# Singlet and triplet operators and the algebra u(2n)

## Conventions and the statement to be proved

Take $n$ orthonormal spatial orbitals, labelled $p,q,r,s$. Each carries two spin states, labelled $\alpha,\beta,\gamma,\eta\in\{\uparrow,\downarrow\}$. The $2n$ spin orbitals have compound labels $\mu,\nu,\kappa,\lambda$, such as $\mu=(p\alpha)$. The operators $a^\dagger_\mu$ and $a_\mu$ create and annihilate an electron. They act on Fock space, the direct sum of the spaces with $N=0,1,\dots,2n$ electrons.

Spin is measured in units of $\hbar$. The spin matrices are $s_j=\sigma_j/2$, where

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad \sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

The labels $j,k,l$ run over $x,y,z$, and $\epsilon_{xyz}=1$. The last index of an $\epsilon$ symbol is summed when it is repeated; other sums are written out. Square brackets denote commutators and braces anticommutators.

Define the singlet and triplet operators

$$E_{pq}=\sum_\alpha a^\dagger_{p\alpha}a_{q\alpha},\qquad T^j_{pq}=\sum_{\alpha\beta}a^\dagger_{p\alpha}(s_j)_{\alpha\beta}\,a_{q\beta}.\tag{1}$$

Their adjoints are $E_{pq}^\dagger=E_{qp}$ and $(T^j_{pq})^\dagger=T^j_{qp}$. We shall prove that

$$[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq},\tag{2}$$

$$[E_{pq},T^j_{rs}]=\delta_{qr}T^j_{ps}-\delta_{ps}T^j_{rq},\tag{3}$$

$$[T^j_{pq},T^k_{rs}]=\frac{\delta_{jk}}{4}\left(\delta_{qr}E_{ps}-\delta_{ps}E_{rq}\right)+\frac i2\epsilon_{jkl}\left(\delta_{qr}T^l_{ps}+\delta_{ps}T^l_{rq}\right).\tag{4}$$

We shall also prove that these $4n^2$ operators are linearly independent and that their anti-Hermitian combinations form $\mathfrak u(2n)$, the real Lie algebra of anti-Hermitian $2n\times2n$ matrices. Their traces over the orbital label are the electron number and the total spin:

$$\sum_pE_{pp}=\hat N,\qquad \sum_pT^j_{pp}=S_j.\tag{5}$$

At each prompt below, write down your answer before reading on.

## Route A: reordering creation and annihilation operators

The premise of this route is the set of canonical anticommutation relations

$$\{a_\mu,a^\dagger_\nu\}=\delta_{\mu\nu},\qquad\{a_\mu,a_\nu\}=\{a^\dagger_\mu,a^\dagger_\nu\}=0.\tag{6}$$

### A1. One bilinear and one fermion operator

Write $G_{\mu\nu}=a^\dagger_\mu a_\nu$. We need commutators, while (6) supplies anticommutators. The two are connected by

$$[AB,C]=A\{B,C\}-\{A,C\}B,$$

which holds because the terms $ACB$ cancel when the right side is expanded.

> **Predict.** What are $[G_{\mu\nu},a^\dagger_\kappa]$ and $[G_{\mu\nu},a_\lambda]$? Which of them carries a minus sign?

Put $A=a^\dagger_\mu$ and $B=a_\nu$. For $C=a^\dagger_\kappa$ the first anticommutator survives, and for $C=a_\lambda$ the second does:

$$[G_{\mu\nu},a^\dagger_\kappa]=\delta_{\nu\kappa}a^\dagger_\mu,\qquad[G_{\mu\nu},a_\lambda]=-\delta_{\mu\lambda}a_\nu.\tag{7}$$

### A2. Two bilinears

> **Predict.** The product of two bilinears contains four fermion operators. How many remain in their commutator?

Two remain. The product rule $[G,CD]=[G,C]D+C[G,D]$ splits the commutator into two pieces, and in each piece (7) replaces one fermion operator by another:

$$[G_{\mu\nu},G_{\kappa\lambda}]=[G_{\mu\nu},a^\dagger_\kappa]a_\lambda+a^\dagger_\kappa[G_{\mu\nu},a_\lambda]=\delta_{\nu\kappa}G_{\mu\lambda}-\delta_{\mu\lambda}G_{\kappa\nu}.\tag{8}$$

The bilinears therefore close under commutation.

### A3. Summing over the spin labels

For any $2\times2$ matrix $u$ define

$$F_{pq}(u)=\sum_{\alpha\beta}u_{\alpha\beta}\,G_{p\alpha,q\beta}.$$

This is linear in $u$, and it contains both kinds of operator in (1): $E_{pq}=F_{pq}(1)$ and $T^j_{pq}=F_{pq}(s_j)$. A Kronecker delta of compound labels is the product of an orbital delta and a spin delta, so (8) gives

$$[F_{pq}(u),F_{rs}(v)]=\sum_{\alpha\beta\gamma\eta}u_{\alpha\beta}v_{\gamma\eta}\left(\delta_{qr}\delta_{\beta\gamma}G_{p\alpha,s\eta}-\delta_{ps}\delta_{\alpha\eta}G_{r\gamma,q\beta}\right).$$

> **Predict.** Each spin delta turns the two matrices into a matrix product. Is the order of the factors the same in both terms?

It is reversed. The first term contains $\sum_\beta u_{\alpha\beta}v_{\beta\eta}=(uv)_{\alpha\eta}$, and the second contains $\sum_\alpha v_{\gamma\alpha}u_{\alpha\beta}=(vu)_{\gamma\beta}$. Hence

$$[F_{pq}(u),F_{rs}(v)]=\delta_{qr}F_{ps}(uv)-\delta_{ps}F_{rq}(vu).\tag{9}$$

Setting $u=v=1$ gives (2). Setting $u=1$ and $v=s_j$ gives (3), because then $uv=vu=s_j$.

### A4. Two triplet operators

Multiplying the Pauli matrices gives $\sigma_j\sigma_k=\delta_{jk}+i\epsilon_{jkl}\sigma_l$. Divide by four and use $\sigma_l=2s_l$:

$$s_js_k=\frac{\delta_{jk}}4+\frac i2\epsilon_{jkl}s_l,\qquad s_ks_j=\frac{\delta_{jk}}4-\frac i2\epsilon_{jkl}s_l.$$

> **Predict.** Equation (9) has a minus sign between its terms. How does the plus sign in the last bracket of (4) arise?

The reversed product brings a second minus sign. With $u=s_j$ and $v=s_k$, equation (9) becomes

$$[T^j_{pq},T^k_{rs}]=\delta_{qr}\left(\frac{\delta_{jk}}4E_{ps}+\frac i2\epsilon_{jkl}T^l_{ps}\right)-\delta_{ps}\left(\frac{\delta_{jk}}4E_{rq}-\frac i2\epsilon_{jkl}T^l_{rq}\right).$$

The singlet terms keep their relative minus sign, while the two minus signs in front of the last triplet term cancel. Collecting terms gives (4).

### A5. Identifying the algebra

For each orbital pair, definition (1) can be inverted:

$$G_{p\uparrow,q\uparrow}=\tfrac12E_{pq}+T^z_{pq},\qquad G_{p\downarrow,q\downarrow}=\tfrac12E_{pq}-T^z_{pq},$$

$$G_{p\uparrow,q\downarrow}=T^x_{pq}+iT^y_{pq},\qquad G_{p\downarrow,q\uparrow}=T^x_{pq}-iT^y_{pq}.\tag{10}$$

The $n^2$ singlet and $3n^2$ triplet operators thus span the same complex space as the $(2n)^2$ bilinears. The bilinears are independent: between the one-electron states $a^\dagger_\mu|0\rangle$ and $a^\dagger_\nu|0\rangle$, where $|0\rangle$ is the vacuum, the combination $\sum X_{\kappa\lambda}G_{\kappa\lambda}$ has the matrix element $X_{\mu\nu}$. If the combination vanishes, so does each coefficient.

Equation (8) is also the commutation rule of the matrix units, the matrices with a single entry 1 and zeros elsewhere. The complex span is therefore $\mathfrak{gl}(2n,\mathbb C)$, the algebra of all complex $2n\times2n$ matrices.

> **Predict.** Which combinations generate unitary transformations, and how many real parameters do they have?

The anti-Hermitian ones do. Let $K$ stand for any of $E,T^x,T^y,T^z$. A real basis consists of $i(K_{pq}+K_{qp})$ for $p\le q$ and $K_{pq}-K_{qp}$ for $p<q$. Each choice of $K$ contributes $n(n+1)/2+n(n-1)/2=n^2$ operators, making $4n^2$ in all. They correspond to the anti-Hermitian matrices $X$, so they form $\mathfrak u(2n)$.

Finally, $\sum_pE_{pp}=\sum_\mu a^\dagger_\mu a_\mu$ adds all the occupation numbers and equals $\hat N$. The operator $T^j_{pp}$ is the spin in orbital $p$, and its sum over orbitals is $S_j$. This proves (5) and completes the first derivation.

## Route B: differentiating a change of basis

This route starts from wave functions and the group $U(2n)$, and makes no use of (6) to (10). The one-electron space is $V=\mathbb C^n\otimes\mathbb C^2$, with the orbital factor first. An $N$-electron state is an antisymmetric tensor in the product of $N$ copies of $V$.

### B1. The group acts on many electrons

A unitary matrix $U$ on $V$ transforms the spin orbitals. Applied to every electron, it acts as

$$\Gamma(U)=U\otimes U\otimes\cdots\otimes U.$$

> **Predict.** Does $\Gamma(U)$ preserve antisymmetry? What is $\Gamma(U)\Gamma(W)$?

All the factors are equal, so $\Gamma(U)$ commutes with every permutation of the electrons and maps antisymmetric tensors to antisymmetric tensors. Tensor products multiply factor by factor, so

$$\Gamma(U)\Gamma(W)=\Gamma(UW).\tag{11}$$

Thus $\Gamma$ is a unitary representation of $U(2n)$ on each $N$-electron space. On the vacuum we set $\Gamma(U)=1$.

### B2. The generators inherit the matrix commutator

For an anti-Hermitian matrix $X$ and a real parameter $\theta$, the matrix $e^{\theta X}$ is unitary. Define its generator by

$$\hat X=\left.\frac{d}{d\theta}\Gamma(e^{\theta X})\right|_{\theta=0}=\sum_{m=1}^NX^{(m)},\tag{12}$$

where $X^{(m)}$ acts on electron $m$. The sum follows from the product rule, and it shows that $\hat X$ is linear in $X$.

Take a second anti-Hermitian matrix $Y$ and put $Y_\theta=e^{\theta X}Ye^{-\theta X}$. The exponential series gives $e^{\theta X}e^{\phi Y}e^{-\theta X}=e^{\phi Y_\theta}$, so (11) implies

$$\Gamma(e^{\theta X})\,\Gamma(e^{\phi Y})\,\Gamma(e^{-\theta X})=\Gamma(e^{\phi Y_\theta}).$$

> **Predict.** What remains after one derivative in $\phi$ and one in $\theta$, both taken at zero?

The derivative in $\phi$ gives $\Gamma(e^{\theta X})\hat Y\Gamma(e^{-\theta X})=\widehat{Y_\theta}$. The derivative in $\theta$ turns the left side into $[\hat X,\hat Y]$. On the right, the derivative of $Y_\theta$ at zero is $[X,Y]$, and linearity lets us take it under the hat:

$$[\hat X,\hat Y]=\widehat{[X,Y]}.\tag{13}$$

Every complex matrix has the form $X_1+iX_2$ with $X_1$ and $X_2$ anti-Hermitian. Both sides of (13) are bilinear, so it extends to all complex matrices, with the sum in (12) as the definition of the hat. A many-electron commutator has been reduced to a commutator of $2n\times2n$ matrices.

### B3. Recognising the singlet and triplet operators

Let $|\nu_1\dots\nu_N\rangle$ be a normalised Slater determinant. On wave functions, $a^\dagger_\mu$ is defined as inserting $\mu$ at the front of the list. The operator $a_\nu$ removes $\nu$ from position $m$ with the sign $(-1)^{m-1}$, and gives zero if $\nu$ is absent.

> **Predict.** What sign is left if $a^\dagger_\mu a_\nu$ acts and $\mu$ is then moved to the position that $\nu$ held?

The move takes $m-1$ transpositions, which supply a second factor $(-1)^{m-1}$. The net sign is plus, so $a^\dagger_\mu a_\nu$ replaces $\nu$ by $\mu$ in place. By (12), $\hat X$ replaces each occupied spin orbital $|\nu\rangle$ in turn by $\sum_\mu X_{\mu\nu}|\mu\rangle$. The determinants form a basis, and therefore

$$\hat X=\sum_{\mu\nu}X_{\mu\nu}\,a^\dagger_\mu a_\nu.$$

Let $e_{pq}=|p\rangle\langle q|$ be the orbital matrix units. Comparison with (1) shows that $E_{pq}$ is the generator belonging to $e_{pq}\otimes1$, and $T^j_{pq}$ is the generator belonging to $e_{pq}\otimes s_j$.

### B4. Separating orbital and spin factors

For orbital matrices $A,B$ and spin matrices $u,v$ we have $[A\otimes u,B\otimes v]=AB\otimes uv-BA\otimes vu$.

> **Predict.** Split each product into a commutator and an anticommutator. Which of the four possible pairings survive?

The whole expression changes sign when its two arguments are exchanged, so a surviving term pairs one commutator with one anticommutator. Substituting $AB=\tfrac12\{A,B\}+\tfrac12[A,B]$, and likewise for the other three products, fixes the coefficients:

$$[A\otimes u,B\otimes v]=\tfrac12[A,B]\otimes\{u,v\}+\tfrac12\{A,B\}\otimes[u,v].\tag{14}$$

Orthonormality of the orbitals gives the orbital factors:

$$[e_{pq},e_{rs}]=\delta_{qr}e_{ps}-\delta_{ps}e_{rq},\qquad\{e_{pq},e_{rs}\}=\delta_{qr}e_{ps}+\delta_{ps}e_{rq}.$$

The spin factors follow from two properties of spin one-half. As an angular momentum it obeys $[s_j,s_k]=i\epsilon_{jkl}s_l$. Its component along any axis has the eigenvalues $\pm\tfrac12$, so $(\mathbf c\cdot\mathbf s)^2=|\mathbf c|^2/4$ for every real vector $\mathbf c$. Comparing the coefficients of $c_jc_k$ gives $\{s_j,s_k\}=\delta_{jk}/2$.

For $u=1$ the second term of (14) vanishes and the first is $[A,B]\otimes v$. With $v=1$ and $v=s_j$, equation (13) then yields (2) and (3). For two spin matrices,

$$[e_{pq}\otimes s_j,e_{rs}\otimes s_k]=\frac{\delta_{jk}}4[e_{pq},e_{rs}]\otimes1+\frac i2\epsilon_{jkl}\{e_{pq},e_{rs}\}\otimes s_l.$$

Putting hats on both sides yields (4). On this route the plus sign in (4) is the sign of an orbital anticommutator.

### B5. Identifying the algebra

The matrices $e_{pq}$ are a basis of the orbital matrices, and $1,s_x,s_y,s_z$ are a basis of the spin matrices. Their $4n^2$ tensor products are therefore a basis of all matrices on $V$. For $N=1$ we have $\hat X=X$, so the map from matrices to operators on Fock space is one-to-one. It preserves adjoints by (12) and commutators by (13). The anti-Hermitian operators in its image thus form $\mathfrak u(2n)$.

Since $\sum_pe_{pp}$ is the orbital unit matrix, the orbital traces belong to $1\otimes1$ and $1\otimes s_j$. By (12) their generators are $N$ times the identity and $\sum_ms_j^{(m)}$, the total spin. This proves (5) and completes the second derivation.

## What the traces imply

> **Predict.** Set $p=q$ in (4) and sum over $p$. Which bracket survives?

The singlet bracket becomes $E_{rs}-E_{rs}=0$, and the triplet bracket becomes $2T^l_{rs}$. Summing (3) over $r=s$ gives zero in the same way. Hence

$$[S_j,E_{rs}]=0,\qquad[S_j,T^k_{rs}]=i\epsilon_{jkl}T^l_{rs}.\tag{15}$$

These relations justify the names: $E_{rs}$ is a scalar under spin rotations, and the three $T^k_{rs}$ form a vector. A further trace gives $[S_j,S_k]=i\epsilon_{jkl}S_l$. Summing (2) and (3) over $p=q$ shows that $\hat N$ commutes with all the generators.

By (2) the singlet operators close among themselves into $\mathfrak u(n)$, and by (15) they conserve total spin. For $n\ge2$ the triplet operators do not close among themselves, since (4) gives $[T^z_{12},T^z_{21}]=\tfrac14(E_{11}-E_{22})$.

## An example with U(4): an $e_g$ shell

Take a model of a Mn$^{3+}$ site in a manganite memory oxide. The model assumes a core spin, treated as a fixed classical vector along $z$, and an $e_g$ shell with orbital 1 of type $x^2-y^2$ and orbital 2 of type $3z^2-r^2$. Then $n=2$, and there are 16 generators.

### The fifteen generators besides the electron number

Let $\rho_a$ be Pauli matrices acting on the orbital label, with $a,b,c$ running over $x,y,z$. Define the orbital pseudospin and the mixed operators

$$\tau_a=\tfrac12\sum_{pq}(\rho_a)_{pq}E_{pq},\qquad Q_{aj}=\sum_{pq}(\rho_a)_{pq}T^j_{pq}.$$

The three $S_j$, three $\tau_a$ and nine $Q_{aj}$ belong to traceless matrices and generate $SU(4)$.

> **Predict.** Does the commutator of two mixed operators contain another mixed operator?

It does not. In (14), $\{\rho_a,\rho_b\}=2\delta_{ab}$ and $\{s_j,s_k\}=\delta_{jk}/2$ are both multiples of a unit matrix. With $[\rho_a,\rho_b]=2i\epsilon_{abc}\rho_c$ we obtain

$$[Q_{aj},Q_{bk}]=i\delta_{jk}\epsilon_{abc}\tau_c+i\delta_{ab}\epsilon_{jkl}S_l.$$

The mixed operators can change the total spin. For two electrons, consider

$$|\pm\rangle=\frac1{\sqrt2}\left(a^\dagger_{1\uparrow}a^\dagger_{2\downarrow}\pm a^\dagger_{1\downarrow}a^\dagger_{2\uparrow}\right)|0\rangle.$$

Both states have $S_z=0$. The operator $S_x+iS_y$ annihilates $|-\rangle$, which is thus a singlet, and raises $|+\rangle$, which belongs to a triplet. The operator $Q_{zz}=T^z_{11}-T^z_{22}$ has the value $+1$ on the first determinant and $-1$ on the second. Therefore $Q_{zz}|-\rangle=|+\rangle$.

### Closed equations of motion

Let a distortion of the site split the orbitals by $\Delta$, and let the core spin produce an exchange splitting $J_p$ in orbital $p$. The model has no interaction within the shell, and its Hamiltonian is

$$H=\frac\Delta2(E_{11}-E_{22})-J_1T^z_{11}-J_2T^z_{22}.$$

> **Predict.** Start from $E_{12}$ and commute repeatedly with $H$. How many independent operators appear when $J_1\ne J_2$?

Two appear. With $w=J_1-J_2$, equations (2) to (4) give

$$[H,E_{12}]=\Delta E_{12}-wT^z_{12},\qquad[H,T^z_{12}]=\Delta T^z_{12}-\frac w4E_{12}.$$

The last coefficient is the factor $\tfrac14$ of (4). The combinations $K_\pm=\tfrac12E_{12}\pm T^z_{12}$ decouple these equations:

$$[H,K_\pm]=\left(\Delta\mp\frac w2\right)K_\pm.$$

By (10), $K_+$ moves a spin-up electron from orbital 2 to orbital 1, and $K_-$ does the same for spin down. For the assumed values $\Delta=$ 0.6 eV, $J_1=$ 2.0 eV and $J_2=$ 1.8 eV, the model's transition energies are 0.50 eV for spin up and 0.70 eV for spin down.

Now prepare one electron in the orbital $(|1\rangle+|2\rangle)/\sqrt2$ with its spin along $+x$, so that $\langle K_\pm\rangle=\tfrac14$ at time $t=0$. The Heisenberg equation $\dot K_\pm=(i/\hbar)[H,K_\pm]$ multiplies each operator by $e^{i(\Delta\mp w/2)t/\hbar}$. Taking the sum and half the difference gives

$$\langle E_{12}\rangle=\tfrac12e^{i\Delta t/\hbar}\cos\frac{wt}{2\hbar},\qquad\langle T^z_{12}\rangle=-\tfrac i4e^{i\Delta t/\hbar}\sin\frac{wt}{2\hbar}.$$

The singlet expectation value first vanishes at $t=\pi\hbar/|w|$, which is 10.3 fs in the model. At that moment the triplet expectation value reaches its largest modulus.

Is the coherence between the two orbitals lost when $\langle E_{12}\rangle$ vanishes? The plot of $|\langle E_{12}\rangle|$ and $|\langle T^z_{12}\rangle|$ against time, for $w=$ 0.20 eV, shows that it passes to the triplet operator and back: each zero of one curve falls at a maximum of the other. The moduli reach $\tfrac12$ and $\tfrac14$, respectively, and repeat with the period $2\pi\hbar/|w|=$ 20.7 fs, independently of $\Delta$, which enters only through the common phase.

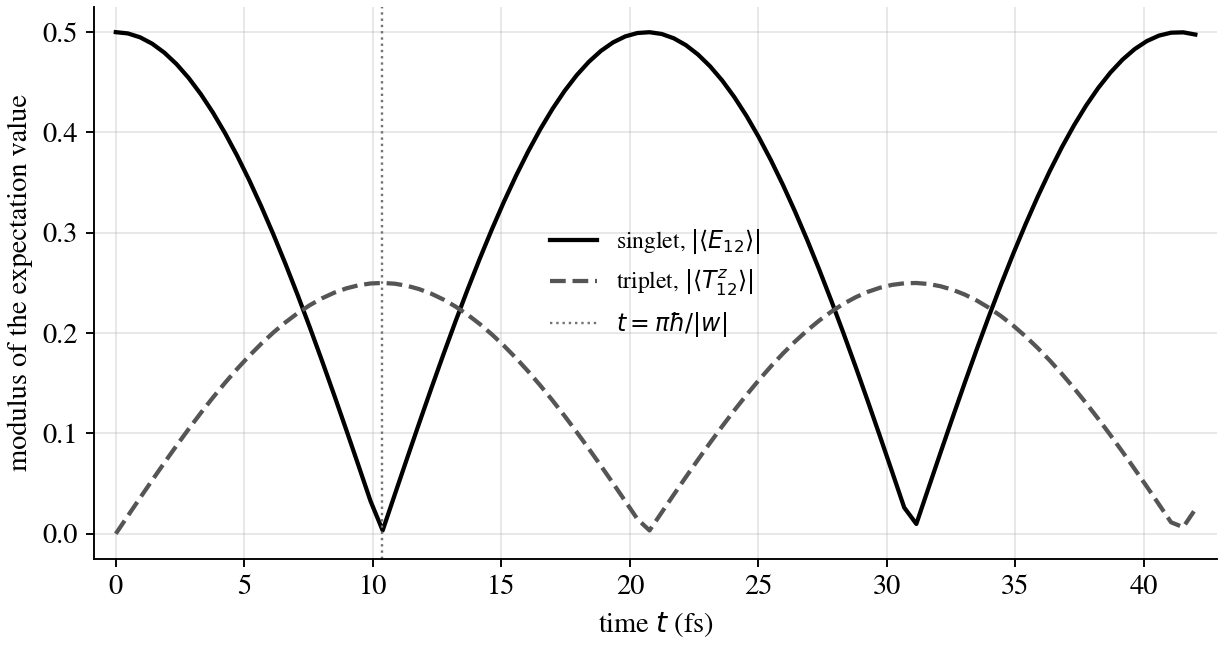

## What each route assumes

**Route A** assumes the anticommutation relations (6) for a finite orthonormal set of spin orbitals, and the multiplication rule of the Pauli matrices. Its commutators are operator identities, derived without choosing an electron number or a wave function. The vacuum and the one-electron states enter in the proof of linear independence.

**Route B** assumes that many-electron states are antisymmetric tensors over $V$, and that a change of spin orbitals acts identically on every electron. For spin it uses the angular momentum commutator and the eigenvalues $\pm\tfrac12$. It works at fixed $N$, and the result holds on Fock space because the generators conserve $N$ and the argument applies to each value. The action of creation and annihilation operators on determinants enters in B3, to connect the generators with (1).

> **Predict.** Would (2) to (4) change for bosons with two internal states?

They would not. On Route A, the identity $[AB,C]=A[B,C]+[A,C]B$ and the canonical commutation relations reproduce (7), from which (8) and (9) follow as before. On Route B, $\Gamma(U)$ preserves symmetric tensors as well, so (13) holds for them. The commutators therefore do not determine the statistics.

**Both routes** assume that the same orthonormal spatial orbitals serve for both spin directions. This premise factorises the deltas in A3 and gives the products of the $e_{pq}$ in B4. For orbitals with overlaps $O_{pq}=\langle p|q\rangle$, Route A starts from $\{a_{q\beta},a^\dagger_{r\gamma}\}=O_{qr}\delta_{\beta\gamma}$ and Route B from $e_{pq}e_{rs}=O_{qr}e_{ps}$. On either route, $\delta_{qr}$ in (2) to (4) then becomes $O_{qr}$, and $\delta_{ps}$ becomes $O_{sp}$.

Both also use spin one-half, which makes every product of two spin matrices a combination of $1,s_x,s_y,s_z$. Neither uses a Hamiltonian. Relations (2) to (5) thus hold for any finite set of orthonormal orbitals, whatever their energies and whatever the interaction between the electrons.